# Temperature sensitivity of an undercut linewidth

A line etched under a mask ends up narrower than the mask by the undercut on its two sides. I want the derivative of that linewidth with respect to wafer temperature. The undercut is a lateral rate multiplied by an exposure time, so the derivative is not defined until I say how the exposure time responds to temperature, that is, until I name the rule that stops the etch. I first derive one formula for a general stopping rule and then specialise it to fixed time and to fixed depth.

## 1. Premises and conventions

**P1. Geometry.** A film of thickness $h$ lies on a stop layer that does not etch. It carries a long mask stripe of width $W$, which neither erodes nor moves. The depth $z$ is measured downward from the underside of the mask, so $0\le z\le h$. The two sides of the line are equivalent. All lengths are referred to one common measuring temperature, so $W$ and $h$ do not depend on the temperature of the etch.

**P2. Motion of the surfaces.** The etch begins at time zero and ends at time $t$. In the open area the floor descends at the vertical rate $R_v$ until it reaches the stop layer. An element of sidewall at depth $z$ is uncovered when the floor passes that depth, and from then until $t$ it recedes horizontally at the lateral rate $R_l$. Both rates are independent of time, of depth and of the width of the opening. The lateral rate keeps its value after the floor has reached the stop layer.

**P3. Temperature.** During one etch, the floor and the walls at a given site share one constant absolute temperature $T$. A derivative with respect to $T$ compares complete etches carried out at neighbouring temperatures.

**P4. Rate laws.** Each rate has the Arrhenius form

$$R_l=A_l\,e^{-E_l/k_BT},\qquad R_v=A_v\,e^{-E_v/k_BT}. \tag{1}$$

Here $k_B$ is Boltzmann's constant, and $E_l>0$ and $E_v\ge0$ are energies per particle. The energies and the positive prefactors $A_l$ and $A_v$ are independent of $T$. The prefactors contain the fluxes of neutrals and ions, which I hold fixed.

**P5. Survival of the line.** The two undercuts do not meet: their sum is less than $W$.

By the critical dimension $\mathrm{CD}$ I mean the width of the remaining line directly under the mask, at $z=0$, and by $u$ the undercut **per side** at that level. At any other depth I write $\mathrm{CD}(z)$ and $u(z)$. A negative $d\mathrm{CD}/dT$ means that a warmer etch leaves a narrower line. At fixed pitch the space between lines is the pitch minus $\mathrm{CD}$, so its derivative has the opposite sign.

## 2. The profile at one temperature

By P2 the floor reaches depth $z$ at time $z/R_v$. The wall element there recedes during the rest of the etch, so

$$u(z)=\int_{z/R_v}^{t}R_l\,dt'=R_l\left(t-\frac{z}{R_v}\right). \tag{2}$$

This holds at the depths that the floor has reached, $z\le\min(h,R_vt)$. The top of the wall is exposed from the start. Setting $z=0$, and subtracting one undercut for each side, I get

$$u=R_lt,\qquad \mathrm{CD}=W-2u. \tag{3}$$

With the rate ratio $s=R_l/R_v$, the rest of the profile is

$$u(z)=u-sz,\qquad \mathrm{CD}(z)=\mathrm{CD}+2sz. \tag{4}$$

The wall is straight and the line is narrowest at the top, so P5 amounts to $2u<W$. While the floor is still descending, Eq. (2) gives zero undercut at $z=R_vt$. The wall therefore meets the floor directly below the mask edge, and the open floor keeps a constant width until the film clears.

## 3. The derivative for a general stopping rule

For either rate, $j=l$ or $v$, Eq. (1) gives $\ln R_j=\ln A_j-E_j/k_BT$. The first term is constant by P4, and the derivative of $-1/T$ is $+1/T^2$. Hence

$$\frac{d\ln R_j}{dT}=\frac{E_j}{k_BT^2}=gE_j,\qquad g\equiv\frac{1}{k_BT^2}. \tag{5}$$

The product $gE_j$ is the fractional increase of the rate per kelvin.

I describe a stopping rule by a positive, differentiable function $t(T)$. Taking the logarithm of $u=R_lt$ turns the product into a sum, $\ln u=\ln R_l+\ln t$, and differentiation gives

$$\frac1u\frac{du}{dT}=gE_l+\frac{d\ln t}{dT}.$$

The mask width is constant by P1, so Eq. (3) gives $d\mathrm{CD}/dT=-2\,du/dT$. Combining the two,

$$\frac{d\mathrm{CD}}{dT}=-2u\left(\frac{E_l}{k_BT^2}+\frac{d\ln t}{dT}\right). \tag{6}$$

The first term in the bracket is the change in how fast the wall recedes, and the second is the change in how long it does so. The undercut $u$ is to be evaluated at the temperature at which the derivative is taken.

## 4. Fixed time and fixed depth

### Fixed time

If the etch lasts the same time at every temperature, then $d\ln t/dT=0$. Equation (6) becomes

$$\boxed{\left(\frac{d\mathrm{CD}}{dT}\right)_{\rm time}=-\frac{2uE_l}{k_BT^2}} \tag{7}$$

Since $E_l>0$, this is negative. The vertical energy is absent because the top of the wall is exposed for the whole time $t$, wherever the floor happens to be. For the same reason Eq. (7) holds whether or not the film has cleared.

### Fixed depth

Now let each etch stop when its own floor reaches a prescribed depth $D\le h$. The duration is $t=D/R_v$, so $\ln t=\ln D-\ln R_v$, and Eq. (5) gives $d\ln t/dT=-gE_v$. For $E_v>0$ the warmer etch ends sooner. The undercut is

$$u=D\,\frac{R_l}{R_v}=D\,\frac{A_l}{A_v}\,e^{-(E_l-E_v)/k_BT}. \tag{8}$$

Inserting $d\ln t/dT=-gE_v$ in Eq. (6), I obtain

$$\boxed{\left(\frac{d\mathrm{CD}}{dT}\right)_{\rm depth}=-\frac{2u\,(E_l-E_v)}{k_BT^2}} \tag{9}$$

Equation (8) gives me a second route to this result. It is itself an Arrhenius law with energy $E_l-E_v$, so the step that led to Eq. (5) gives $du/dT=g(E_l-E_v)u$, and multiplication by $-2$ returns Eq. (9). Both boxed results hold under P1–P5, for the width at the top of the line.

### Comparing the two rules

The sign at fixed depth is set by the difference of the energies.

- If $E_l>E_v$, the lateral rate gains more than the duration loses, and a warmer etch leaves a narrower line.
- If $E_l=E_v$, the exponential in Eq. (8) equals one. The undercut is $DA_l/A_v$ at every temperature, so it is finite but insensitive to $T$.
- If $E_l<E_v$, the shortening of the etch dominates, and a warmer etch leaves a wider line.

To compare the rules I choose the fixed time so that both give the same $u$ at the working temperature. Dividing Eq. (9) by Eq. (7) then gives

$$\frac{(d\mathrm{CD}/dT)_{\rm depth}}{(d\mathrm{CD}/dT)_{\rm time}}=1-\frac{E_v}{E_l}. \tag{10}$$

The magnitude of this ratio is less than one for $0<E_v<2E_l$, and in that range stopping at fixed depth reduces the sensitivity. For $E_v=0$ the rules coincide, because a fixed depth then takes a fixed time. For $E_v>2E_l$, stopping at fixed depth increases the magnitude of the sensitivity and reverses its sign.

## 5. An end point followed by an overetch

The film clears at the end-point time $t_c=h/R_v$. I now let the etch continue beyond it, for a fixed fraction $f\ge0$ of $t_c$ and for a further fixed duration $t_o\ge0$:

$$t=(1+f)\,t_c+t_o. \tag{11}$$

By Eq. (5), $dt_c/dT=-gE_vt_c$, while $f$ and $t_o$ are constants. Differentiating Eq. (11) and dividing by $t$,

$$\frac{d\ln t}{dT}=-\varphi\,gE_v,\qquad \varphi\equiv\frac{(1+f)\,t_c}{t}.$$

The number $\varphi$ is the share of the total time that scales with the clearing time. Equation (6) now reads

$$\frac{d\mathrm{CD}}{dT}=-2ug\,(E_l-\varphi E_v). \tag{12}$$

A purely proportional overetch has $t_o=0$ and $\varphi=1$. It multiplies the undercut by $1+f$ but leaves the form of Eq. (9) intact. An overetch of fixed duration gives $0<\varphi<1$, which places the effective energy between those of the two boxed results. Setting $\varphi=0$ reproduces Eq. (7), so I use Eq. (12) for fixed time as well.

If $E_l<E_v$, the bracket in Eq. (12) vanishes at $\varphi=E_l/E_v$. Solving the definition of $\varphi$ for the fixed duration gives $t_o=(1+f)\,t_c\,(E_v/E_l-1)$, which cancels the first derivative at the temperature where $t_c$ is evaluated. If $E_l>E_v$, the bracket is positive for every $\varphi$ between zero and one, and no overetch of this family cancels the sensitivity.

## 6. The width below the top

Below the top, temperature also changes the moment at which the wall is uncovered. From $\ln s=\ln R_l-\ln R_v$ and Eq. (5), I have $ds/dT=g(E_l-E_v)s$. Differentiating Eq. (4) at fixed $z$, and using Eq. (12) for the top, gives

$$\frac{d\mathrm{CD}(z)}{dT}=-2g\left[u\,(E_l-\varphi E_v)-sz\,(E_l-E_v)\right]. \tag{13}$$

I set $\varphi=1$ and $\varphi=0$ in turn and collect terms with $u(z)=u-sz$:

$$\begin{aligned}\left(\frac{d\mathrm{CD}(z)}{dT}\right)_{\rm depth}&=-2g\,(E_l-E_v)\,u(z),\\ \left(\frac{d\mathrm{CD}(z)}{dT}\right)_{\rm time}&=-2g\left[E_l\,u(z)+E_v\,sz\right].\end{aligned} \tag{14}$$

The fixed-depth result thus carries over to any etched depth, with the local undercut in place of $u$. The fixed-time result acquires the extra term $E_vsz$: a warmer floor passes the depth $z$ earlier, which lengthens the exposure there although the total time is unchanged. For $E_v>0$, then, Eq. (7) cannot be moved to the foot of the line by substituting the local undercut.

## 7. Finite temperature changes

At fixed time, and at fixed depth with or without a proportional overetch, $u$ is a constant times $e^{-E/k_BT}$. The energy is $E=E_l$ for fixed time and $E=E_l-E_v$ for fixed depth. Dividing by the value $u_0$ at a reference temperature $T_0$ removes the constant:

$$u(T)=u_0\exp\left[\frac{E}{k_B}\left(\frac1{T_0}-\frac1T\right)\right]. \tag{15}$$

I define $\gamma=E/k_BT_0$ and $\epsilon=\Delta T/T_0$, where $\Delta T=T-T_0$. Since $1/T_0-1/T=\epsilon/[T_0(1+\epsilon)]$, the change in linewidth is

$$\Delta\mathrm{CD}=-2u_0\left[\exp\left(\frac{\gamma\epsilon}{1+\epsilon}\right)-1\right]. \tag{16}$$

For small $\epsilon$ the exponent is $\gamma\epsilon-\gamma\epsilon^2+O(\epsilon^3)$. The quadratic term of the exponential adds $\gamma^2\epsilon^2/2$, so

$$\Delta\mathrm{CD}=-2u_0\gamma\epsilon\left[1+\left(\frac\gamma2-1\right)\epsilon+O(\epsilon^2)\right]. \tag{17}$$

The factor in front is $\Delta T$ times Eq. (7) or Eq. (9), evaluated at $T_0$. The leading relative correction to that linear estimate is $(\gamma/2-1)\epsilon$. For $\gamma>2$, a small warming therefore narrows the line by more than an equal cooling widens it.

I can also invert Eq. (16) to find the temperature change that produces a prescribed $\Delta\mathrm{CD}<2u_0$. Let $y=\ln(1-\Delta\mathrm{CD}/2u_0)$. Then $\gamma\epsilon/(1+\epsilon)=y$, or $\epsilon(\gamma-y)=y$, and

$$\Delta T=T_0\,\frac{y}{\gamma-y}. \tag{18}$$

This requires $\gamma\ne0$ and $y/\gamma<1$, so that the resulting temperature is finite and positive.

## 8. One wafer with a temperature map

Equation (9) supposes that each etch stops at its own depth. I now consider a wafer whose sites have different temperatures but share the same $W$, $h$, prefactors and energies, and whose plasma is switched off everywhere at once. For $E_v>0$ the coldest site, at temperature $T_c$, clears last. I take its clearing as the end point and add a proportional overetch, so that $t=(1+f)h/R_v(T_c)$ at every site. A site at temperature $T$ then has

$$u(T,T_c)=(1+f)\,h\,\frac{R_l(T)}{R_v(T_c)}. \tag{19}$$

The two temperatures enter through different rates. The logarithmic differential is

$$\frac{du}{u}=\frac{E_l\,dT}{k_BT^2}-\frac{E_v\,dT_c}{k_BT_c^2}.$$

I linearise about a uniform wafer at $T_0$. Let $\delta_w=T_c-T_0$ be the shift of the wafer as a whole and $\delta_s=T-T_c$ the excess of the site over the coldest one. Then $dT_c=\delta_w$ and $dT=\delta_w+\delta_s$, and to first order, with $g$ taken at $T_0$,

$$\Delta\mathrm{CD}=-2u_0g\left[(E_l-E_v)\,\delta_w+E_l\,\delta_s\right]. \tag{20}$$

Both sensitivities appear on the same wafer. A shift of the whole wafer moves the end point and has the fixed-depth coefficient. A difference between sites has the fixed-time coefficient, because the sites share one stopping time.

For a finite difference I apply Eq. (15) with $E=E_l$ between the coldest site, with undercut $u_c$, and the hottest, at $T_h$:

$$\mathrm{CD}_c-\mathrm{CD}_h=2u_c\left\{\exp\left[\frac{E_l}{k_B}\left(\frac1{T_c}-\frac1{T_h}\right)\right]-1\right\}. \tag{21}$$

The common stopping time affects this spread through $u_c$, but it drops out of the expression in braces.

## 9. A shared, depleted etchant supply

In this section I relax the fixed neutral flux of P4 to include loading. I take an isothermal wafer and let both rates be proportional to one uniform, steady etchant density $n$. The etchant is generated at a constant rate $G$ per unit volume, lost to pumping with a constant lifetime $\tau$, and consumed by the open floor at the rate $Kn$. Because this consumption follows the vertical etch, I put $K=K_0e^{-E_v/k_BT}$, with $K_0$ proportional to the floor area. I set consumption by the walls to zero and stop no later than clearing, so that the floor area is constant by Section 2.

The balance $G=n/\tau+Kn$ gives $n=G\tau/(1+\Lambda)$, where $\Lambda=K\tau$. If Eq. (1) describes the undepleted rates, both are now multiplied by

$$c=\frac1{1+\Lambda},\qquad \frac{d\ln c}{dT}=-\theta\,gE_v,\qquad \theta\equiv\frac{\Lambda}{1+\Lambda}. \tag{22}$$

For the derivative I used $d\Lambda/dT=gE_v\Lambda$. Adding it to Eq. (5) replaces the two energies by the apparent values

$$E_l^*=E_l-\theta E_v,\qquad E_v^*=(1-\theta)\,E_v. \tag{23}$$

The steps to Eqs. (7) and (9) used the rates through their logarithmic derivatives, so both results hold with these energies and with the undercut of the loaded etch. At fixed time the sensitivity becomes $-2ug(E_l-\theta E_v)$. At fixed depth it keeps its form, since $E_l^*-E_v^*=E_l-E_v$, and also its value, since $c$ cancels from the ratio in Eq. (8). The two results merge as $\theta\to1$. In that limit the loaded vertical rate $\theta A_v/(K_0\tau)$ loses its temperature dependence, so a fixed time yields a fixed depth.

## 10. Illustration: an aluminium line with lateral Cl attack

I take a model aluminium line in a chlorine plasma, with Cl attacking the sidewalls, under P1–P5 and without loading. The film is 500 nm thick, the mask is 350 nm wide, and the reference temperature is $T_0$ = 330 K. At that temperature I assume a vertical rate of 10 nm/s and a lateral rate of 0.5 nm/s, with assumed energies $E_l$ = 0.25 eV and $E_v$ = 0.1 eV. These four values are parameters of the model, and the results below are the model's, not measured properties of aluminium.

The film clears after 50 s. I compare three rules that all last 60 s at $T_0$:

- **A:** that total time is held fixed.
- **B:** the end point is followed by a proportional overetch with $f$ = 0.2.
- **C:** the end point is followed by a fixed overetch of 10 s.

At $T_0$ all three give the same profile. By Eq. (3), $u_0$ = 30 nm and the top width is 290 nm. By Eq. (4), the undercut at the foot is 5 nm and the width there is 340 nm. The factor $g$ is 0.107 per eV per kelvin, so the lateral rate rises by 2.66 % per kelvin and the vertical rate by 1.07 % per kelvin.

In the table, the derivatives come from Eq. (12) for the top and from Eq. (13) at $z=h$ for the foot. The last two columns are finite changes of the top width, from Eq. (16) for A and B and from Eqs. (1), (3) and (11) for C.

| Rule | $\varphi$ | Top (nm/K) | Foot (nm/K) | 10 K warmer (nm) | 10 K cooler (nm) |
|---|---|---|---|---|---|
| A | 0 | −1.60 | −0.799 | −17.7 | 14.4 |
| B | 1 | −0.959 | −0.160 | −10.1 | 9.12 |
| C | 0.833 | −1.07 | −0.266 | −11.3 | 10.0 |

The line survives in every case. At the cooler temperature the clearing time is 55.8 s, so the film clears under rule A as well.

Compared with the fixed time of rule A, whose top sensitivity does not depend on $E_v$, the end-point rules B and C give sensitivities that rise linearly with $E_v$ and change sign. The plot shows Eq. (12) as $E_v$ is varied about the 0.1 eV of the table, with $E_l$ = 0.25 eV and both rates at $T_0$ = 330 K held fixed, so that $u_0$ stays at 30 nm. Rule B passes through zero at $E_v=E_l$ and is equal and opposite to A at $E_v=2E_l$, while C passes through zero at $E_v=E_l/\varphi$ = 0.300 eV.

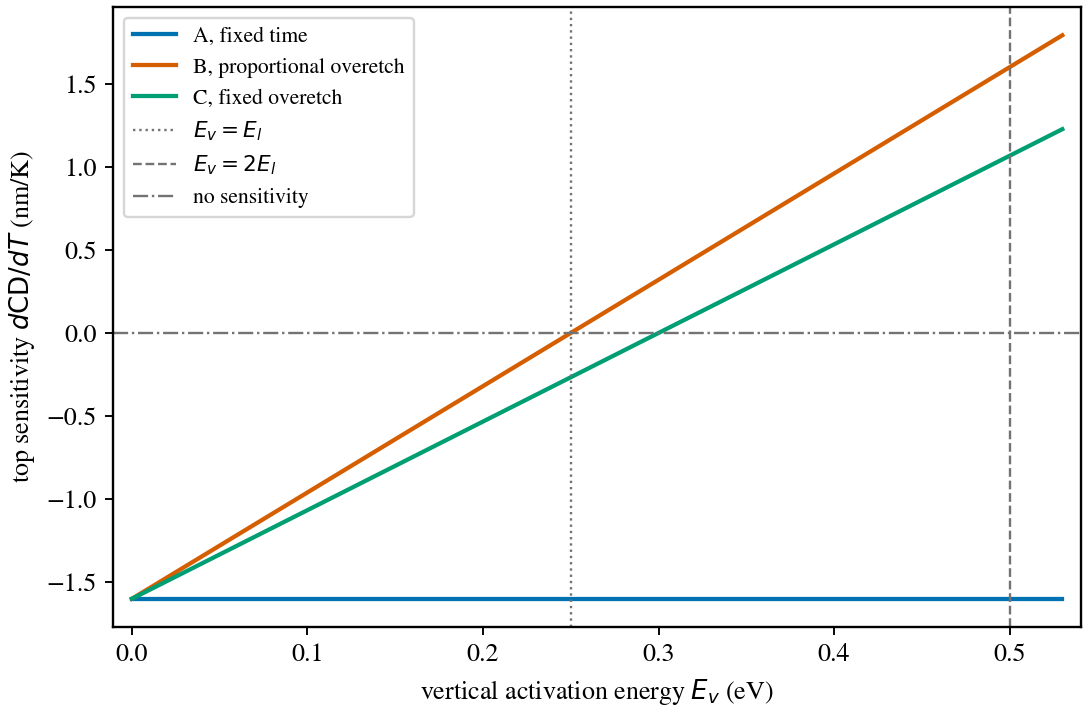

The top sensitivity under B is 0.60 times that under A, as Eq. (10) requires, and C lies between them. At the foot under A, the term in the local undercut contributes −0.266 nm/K, and the earlier uncovering of the wall contributes the larger part, −0.533 nm/K.

For rule A, $\gamma$ = 8.79. The linear estimate for the warming step is −16.0 nm, and the correction in Eq. (17) brings it to −17.6 nm, against −17.7 nm from Eq. (16). If I allow the top to narrow by 5 nm, Eq. (18) permits a warming of 3.03 K under A and 5.08 K under B.

Finally I run rule B on a wafer whose coldest site is at $T_0$ and whose hottest site is 5 K warmer. By Eq. (21), the line at the hottest site is narrower than that at the coldest by 8.41 nm. Warming the whole wafer uniformly by the same 5 K advances the end point, and by Eq. (16) with $E=E_l-E_v$ it narrows the line by the smaller amount of 4.91 nm.